# Chatter-mark spacing from stick-slip of a pad-held particle

## Result

A particle is held by a polishing pad over a circular contact of radius $a$ and pressed on a wafer film with a constant load $N$. Its friction coefficients on the film are $\mu_s$ at rest and $\mu_k$ in sliding, with $\mu_s>\mu_k>0$. The pad has shear modulus $G$ and Poisson ratio $\nu$, combined as

$$G_p=\frac{G}{2-\nu}.$$

In the limit of slow drive and vanishing damping, the particle advances over the film in slips of length

$$\boxed{\,s=\frac{(\mu_s-\mu_k)\,N}{4\,a\,G_p}\,}$$

If each rest leaves one mark, $s$ is the spacing of the chatter marks. The sliding speed $V$ does not enter this limit.

For an undamped particle of mass $m$ at any speed $V>0$, the spacing is

$$\lambda(V)=s+\frac{2V}{\omega}\left[\pi-\arctan\frac{\omega s}{2V}\right],\qquad \omega=\sqrt{\frac{8aG_p}{m}},$$

so that $\lambda\to s$ as $V\to0$. The condition for slow drive is $V\ll\omega s$.

## Premises and conventions

1. **Frame.** The wafer is at rest. The pad, far from the contact, moves in the $+x$ direction at constant speed $V$. The position of the particle on the film is $X(t)$.
2. **Pad.** The pad is a homogeneous, isotropic, linearly elastic half-space. It responds quasi-statically, so its own inertia is left out.
3. **Holding contact.** The particle touches the pad with a flat circular facet of radius $a$. The facet adheres to the pad without sliding and moves parallel to the surface without rotation.
4. **Uncoupled shear and pressure.** The normal surface displacement caused by the shear traction is left unconstrained. For a tangential point force this displacement is proportional to $1-2\nu$, so it vanishes for an incompressible pad, $\nu=1/2$.
5. **Rigid partners.** The particle and the film are rigid in comparison with the pad.
6. **Friction.** At rest the film can supply any friction force of magnitude up to $\mu_sN$. In sliding the friction force is $\mu_kN$, directed against the motion. Both coefficients are independent of speed and of the time spent at rest.
7. **Marks.** Each rest of the particle on the film leaves one mark.

The derivation has three parts: the stiffness of the pad contact, the motion during one slip, and the repetition of the cycle.

## Proof, part 1: tangential stiffness of the pad contact

**Point force.** Let a tangential force $Q$ act in the $x$ direction at a point of the half-space surface. At distance $\rho$, in a direction making the angle $\varphi$ with the $x$ axis, Cerruti's solution gives the surface displacements

$$u_x=\frac{Q}{2\pi G\rho}\left[(1-\nu)+\nu\cos^2\varphi\right],\qquad
u_y=\frac{Q}{2\pi G\rho}\,\nu\sin\varphi\cos\varphi .$$

**Trial traction.** A facet that translates without rotation requires the same $u_x$ at every point of the contact, and $u_y=0$. Take the shear traction

$$q(r)=\frac{Q}{2\pi a\sqrt{a^2-r^2}},\qquad r<a.$$

Its resultant is

$$\int_0^a q(r)\,2\pi r\,dr=\frac{Q}{a}\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=Q .$$

**Displacement inside the contact.** Choose an interior point $P$ at distance $r$ from the centre, and describe the loaded points by polar coordinates $(\rho,\varphi)$ about $P$. The area element $\rho\,d\rho\,d\varphi$ cancels the factor $1/\rho$ of the point-force solution. Reversing the direction between source and field point leaves both angular factors unchanged. Hence

$$u_x(P)=\frac{Q}{4\pi^2Ga}\int_0^{2\pi}\!\left[(1-\nu)+\nu\cos^2\varphi\right]J(\varphi)\,d\varphi,$$

$$J(\varphi)=\int_0^{\rho_1}\frac{d\rho}{\sqrt{\alpha^2-2\beta\rho-\rho^2}} .$$

Here $\alpha^2=a^2-r^2$ and $\beta=r\cos(\varphi-\theta)$, where $\theta$ is the polar angle of $P$ about the centre. The upper limit $\rho_1=-\beta+\sqrt{\alpha^2+\beta^2}$ is the distance from $P$ to the edge.

Completing the square gives

$$J=\left[\arcsin\frac{\rho+\beta}{\sqrt{\alpha^2+\beta^2}}\right]_0^{\rho_1}
=\frac{\pi}{2}-\arctan\frac{\beta}{\alpha}.$$

Under $\varphi\to\varphi+\pi$, $\beta$ changes sign, while the bracket in the integral for $u_x$ does not change. The arctangent therefore integrates to zero over the full circle. What remains is

$$u_x=\frac{Q}{4\pi^2Ga}\,\frac{\pi}{2}\left[2\pi(1-\nu)+\pi\nu\right]
=\frac{(2-\nu)Q}{8Ga}.$$

This value does not depend on $P$. The same argument gives $u_y=0$: the factor $\sin\varphi\cos\varphi$ is also unchanged under $\varphi\to\varphi+\pi$, and its integral over the full circle vanishes. The trial traction thus meets the required conditions.

**Stiffness.** The ratio of force to displacement is

$$k=\frac{Q}{u_x}=\frac{8aG}{2-\nu}=8aG_p. \tag{1}$$

## Proof, part 2: one slip

**Start of the slip.** Let $y$ be the displacement of the remote pad relative to the particle, measured from the unstressed position. The pad pulls the particle forward with the force $ky$. While the particle rests, $y$ grows at the rate $V$. The rest ends when the pull reaches the static limit:

$$y_s=\frac{\mu_sN}{k}.$$

Set $t=0$ at this moment. The particle velocity is then zero, so $\dot y=V$.

**Equation of motion.** During forward sliding,

$$m\ddot X=ky-\mu_kN .$$

Since $\dot y=V-\dot X$ with constant $V$, it follows that $\ddot y=-\ddot X$. Define

$$u=y-\frac{\mu_kN}{k},\qquad D=\frac{(\mu_s-\mu_k)N}{k},\qquad \omega^2=\frac{k}{m}.$$

The equation becomes $\ddot u=-\omega^2u$, with $u(0)=D$ and $\dot u(0)=V$. Its solution is

$$u(t)=D\cos\omega t+\frac{V}{\omega}\sin\omega t .$$

**End of the slip.** The particle velocity is

$$\dot X=V-\dot u=V(1-\cos\omega t)+\omega D\sin\omega t$$

$$\phantom{\dot X}=2\sin\frac{\omega t}{2}\left[V\sin\frac{\omega t}{2}+\omega D\cos\frac{\omega t}{2}\right].$$

It is positive immediately after the start. Its first later zero occurs where the bracket vanishes, which means $\tan(\omega t/2)=-\omega D/V$. The slip therefore lasts for the time

$$t_1=\frac{2}{\omega}\left[\pi-\arctan\frac{\omega D}{V}\right]. \tag{2}$$

**Drop of the pad deflection.** Put $g=\omega D/V$. From (2),

$$\cos\omega t_1=\frac{1-g^2}{1+g^2},\qquad \sin\omega t_1=-\frac{2g}{1+g^2}.$$

With $V/\omega=D/g$, the final value of $u$ is

$$u(t_1)=D\,\frac{1-g^2}{1+g^2}-\frac{D}{g}\,\frac{2g}{1+g^2}=-D .$$

The deflection thus falls by $2D$ during the slip, whatever the speed.

**Slip length.** Because $\dot X=V-\dot y$, the particle moves over the film by

$$\lambda=Vt_1+2D. \tag{3}$$

## Proof, part 3: rest, repetition and the slow limit

**The particle comes to rest.** At $t_1$ the pad force is

$$k\,y(t_1)=\mu_kN-kD=(2\mu_k-\mu_s)N .$$

From $0<\mu_k<\mu_s$ it follows that $-\mu_s<2\mu_k-\mu_s<\mu_s$. Static friction can therefore balance the pad force, and the particle stays at rest.

**The cycle repeats.** The deflection must grow by $2D$ before the next slip, which takes the time $2D/V$. The next slip starts with the same deflection and the same zero velocity, so it has the same length. One full period is $t_1+2D/V$. In this period the pad advances by $Vt_1+2D=\lambda$, equal to the advance of the particle. The marks consequently have the spacing $\lambda$.

**The slow limit.** Since the arctangent in (2) lies between $0$ and $\pi/2$, equation (3) gives the bounds

$$\frac{\pi V}{\omega}<\lambda-2D<\frac{2\pi V}{\omega}. \tag{4}$$

Both bounds vanish as $V\to0$. With the stiffness (1),

$$\lim_{V\to0}\lambda=2D=\frac{2(\mu_s-\mu_k)N}{8aG_p}=\frac{(\mu_s-\mu_k)N}{4aG_p}=s .$$

This proves the boxed result. Inserting $D=s/2$ in (2) and (3) gives the stated $\lambda(V)$. $\blacksquare$

**Energy check.** In the slow limit the pad stands still during the slip. The particle starts and ends at rest, so the work done by the pad equals the work done against friction:

$$\int_0^s(\mu_sN-kx)\,dx=\mu_kNs .$$

The nonzero solution is $s=2(\mu_s-\mu_k)N/k$, in agreement with the limit above.

## Consequences

**Role of damping.** Add a drag force $-c\dot X$ during the slip, with damping ratio $\zeta=c/(2m\omega)<1$, and keep the slow limit. The distance $x$ slipped obeys

$$\ddot x+2\zeta\omega\dot x+\omega^2x=\omega^2D,\qquad x(0)=\dot x(0)=0 .$$

With $\omega_d=\omega\sqrt{1-\zeta^2}$, the solution is

$$x=D\left[1-e^{-\zeta\omega t}\left(\cos\omega_dt+\frac{\zeta\omega}{\omega_d}\sin\omega_dt\right)\right].$$

Its velocity is proportional to $e^{-\zeta\omega t}\sin\omega_dt$ and first returns to zero at $\omega_dt=\pi$. The slip length is then

$$s_\zeta=\frac{s}{2}\left[1+\exp\left(-\frac{\pi\zeta}{\sqrt{1-\zeta^2}}\right)\right].$$

It tends to $s$ for $\zeta\to0$ and to $s/2$ for $\zeta\to1$. The factor 4 in the boxed formula thus belongs to the undamped overshoot.

**Scaling.** With the mean contact pressure $p=N/(\pi a^2)$, the result reads

$$\frac{s}{a}=\frac{\pi}{4}(\mu_s-\mu_k)\frac{p}{G_p}.$$

At fixed $p$, $G_p$ and friction coefficients, the spacing grows in proportion to the contact radius.

**Rate of marking.** Marks form at the rate $V/\lambda$. In the slow limit this rate approaches $V/s$: speed changes the number of marks per unit time, while their spacing stays fixed.

## Numerical illustration: alumina particle on silicon nitride

The following values define a model of an alumina particle on a silicon nitride film. All parameters in the list are assumed.

- Pad: shear modulus $G=$ 100 MPa and Poisson ratio $\nu=$ 0.5.
- Holding contact: radius $a=$ 300 nm and load $N=$ 10⁻⁵ N.
- Friction on the film: $\mu_s=$ 0.4 and $\mu_k=$ 0.25.
- Particle: density 4000 kg/m³ and the volume of a sphere of radius $R=$ 500 nm.

The reduced modulus is $G_p=$ 66.7 MPa, and (1) gives the stiffness $k=$ 160 N/m. The particle mass $m=\tfrac43\pi R^3\rho_m$, with $\rho_m$ the density, is 2.09 × 10⁻¹⁵ kg, which gives $\omega=$ 2.76 × 10⁸ s⁻¹.

The pad deflection at the start of a slip, divided by the contact radius, is $\mu_sN/(ka)=$ 0.0833. The slow-drive spacing is

$$s=\frac{(\mu_s-\mu_k)N}{4aG_p}=18.8\ \text{nm}.$$

The undamped formula for $\lambda(V)$ gives the following spacings at three chosen sliding speeds.

| $V$ (m/s) | $\lambda$ (nm) | $\lambda/s$ |
|---|---|---|
| 0.01 | 18.9 | 1.006 |
| 0.1 | 19.9 | 1.062 |
| 1 | 32.8 | 1.748 |

At the lowest speed, the model spacing exceeds $s$ by less than one hundredth. At the highest speed the excess is more than half of $s$, so the slow-drive condition is not met there and the spacing depends on speed.

The spacing stays almost level at low speed and then bends upward, away from the slow limit $s=$ 18.8 nm marked by the horizontal line. The curve is the undamped $\lambda(V)$ against the sliding speed on a logarithmic scale, with the load $N=$ 10⁻⁵ N, the contact radius $a=$ 300 nm and all other listed parameters held fixed.

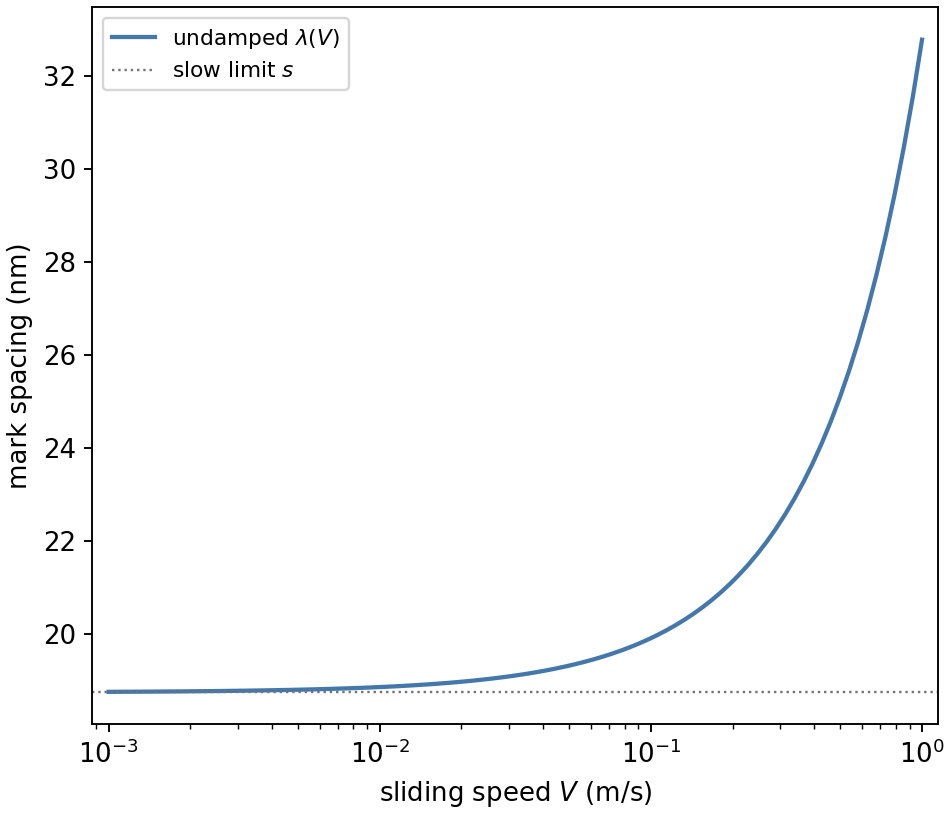

